# Calibration error of the ion–neutral series rate law

**Premises.** The etch rate $E$ (depth per time) obeys

$$\frac1E=\frac{a}{J_i}+\frac{b}{J_n},\qquad a,b>0,$$

where $J_i$ is the ion flux and $J_n$ the reactive neutral flux. Two runs, $k=1,2$, share the same $a$ and $b$. Their fluxes are known without error. Their rates have independent relative errors $\varepsilon_k$ of zero mean and equal standard deviation $e$, treated to first order.

**Result.** Let $r_k=J_{n,k}/J_{i,k}$, with $r_1\ne r_2$, and let $c_k=E_ka/J_{i,k}$ be the ion-limited fraction of the resistance $1/E_k$. Then

$$a=\frac{J_{n,1}/E_1-J_{n,2}/E_2}{r_1-r_2},\qquad b=\frac{J_{i,1}/E_1-J_{i,2}/E_2}{1/r_1-1/r_2},$$

$$\frac{\sigma_a}{a}=e\,\frac{\sqrt{(1-c_1)^2+(1-c_2)^2}}{|c_1-c_2|},\qquad \frac{\sigma_b}{b}=e\,\frac{\sqrt{c_1^2+c_2^2}}{|c_1-c_2|}.$$

A rate $E$ predicted for other fluxes, with ion-limited fraction $c$, has

$$\frac{\sigma_E}{E}=e\,\frac{\sqrt{(c-c_2)^2+(c_1-c)^2}}{|c_1-c_2|}.$$

## Inverse problem: GaAs in a Cl₂/Ar plasma

The following data are made for the exercise, with rates rounded to three figures. The neutrals are Cl atoms, and $e$ = 3 %. Find $a$, $b$ and their errors.

| Run | $J_i$ (cm⁻² s⁻¹) | $J_n$ (cm⁻² s⁻¹) | $E$ (nm/s) |
|---|---|---|---|
| 1 | 4 × 10¹⁵ | 3 × 10¹⁷ | 3.08 |
| 2 | 1.2 × 10¹⁶ | 6 × 10¹⁶ | 2.93 |

**Solution.** The flux ratios are $r_1$ = 75 and $r_2$ = 5. The inversion gives

- $a$ = 11.0 nm⁻³ and $b$ = 150 nm⁻³;
- $c_1$ = 0.846 and $c_2$ = 0.268;
- $\sigma_a/a$ = 3.9 % and $\sigma_b/b$ = 4.6 %.

Now let a trench floor receive the full ion flux of run 1 and an assumed fraction 0.25 of its neutral flux. There $c$ = 0.579, and the model predicts $E$ = 2.11 nm/s with a relative error of 2.1 %.

The ion-limited fraction $c$ of the predicted rate runs from 0 to 1 in the plot of $\sigma_E/E$, with $c_1$, $c_2$ and $e$ = 3 % held at the values of the two runs. The error equals $e$ at either run, is smaller between them and grows outside. Treating the errors of $a$ and $b$ as independent would overstate it everywhere between the two ends of the range, giving 3.0 % instead of 2.1 % at the trench floor.

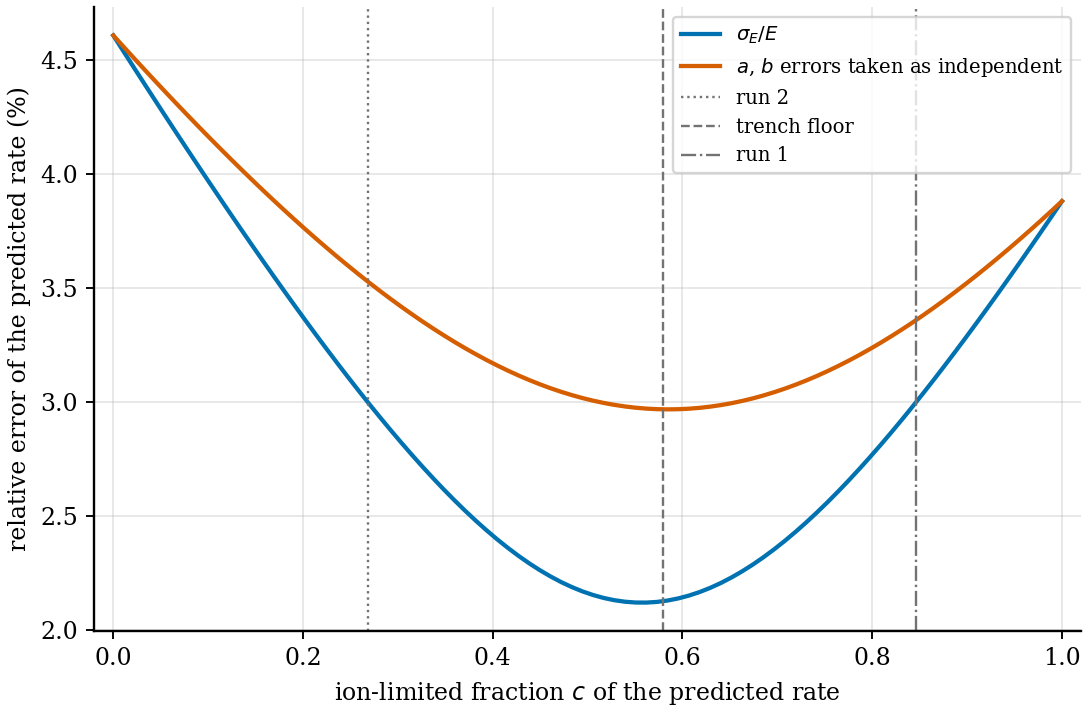

## Proof

**Inversion.** Multiplying the rate law by $J_{n,k}$ gives $J_{n,k}/E_k=ar_k+b$. Subtracting the two runs gives $a$. Multiplying by $J_{i,k}$ instead gives $J_{i,k}/E_k=a+b/r_k$, and subtraction gives $b$.

**Errors of the parameters.** Write $\alpha=\delta a/a$ and $\beta=\delta b/b$. To first order, $1/E_k$ changes by the relative amount $-\varepsilon_k$. Varying the rate law and multiplying by $E_k$ gives

$$c_k\alpha+(1-c_k)\beta=-\varepsilon_k .$$

The determinant of this pair is $c_1(1-c_2)-c_2(1-c_1)=c_1-c_2$. It is nonzero because $c_k=ar_k/(ar_k+b)$ increases strictly with $r_k$. Hence

$$\alpha=\frac{-(1-c_2)\varepsilon_1+(1-c_1)\varepsilon_2}{c_1-c_2},\qquad \beta=\frac{c_2\varepsilon_1-c_1\varepsilon_2}{c_1-c_2}.$$

Independence removes the cross term from each variance, which gives $\sigma_a$ and $\sigma_b$.

**Error of a prediction.** The parameters share the same data errors, so $\alpha$ and $\beta$ must be combined before squaring:

$$\frac{\delta E}{E}=-c\alpha-(1-c)\beta=\frac{(c-c_2)\varepsilon_1+(c_1-c)\varepsilon_2}{c_1-c_2}.$$

Its variance gives $\sigma_E$. The two weights sum to 1. If $c$ lies between $c_1$ and $c_2$, neither weight is negative, so the sum of their squares is at most 1 and $\sigma_E/E\le e$. The trench floor meets this condition. $\blacksquare$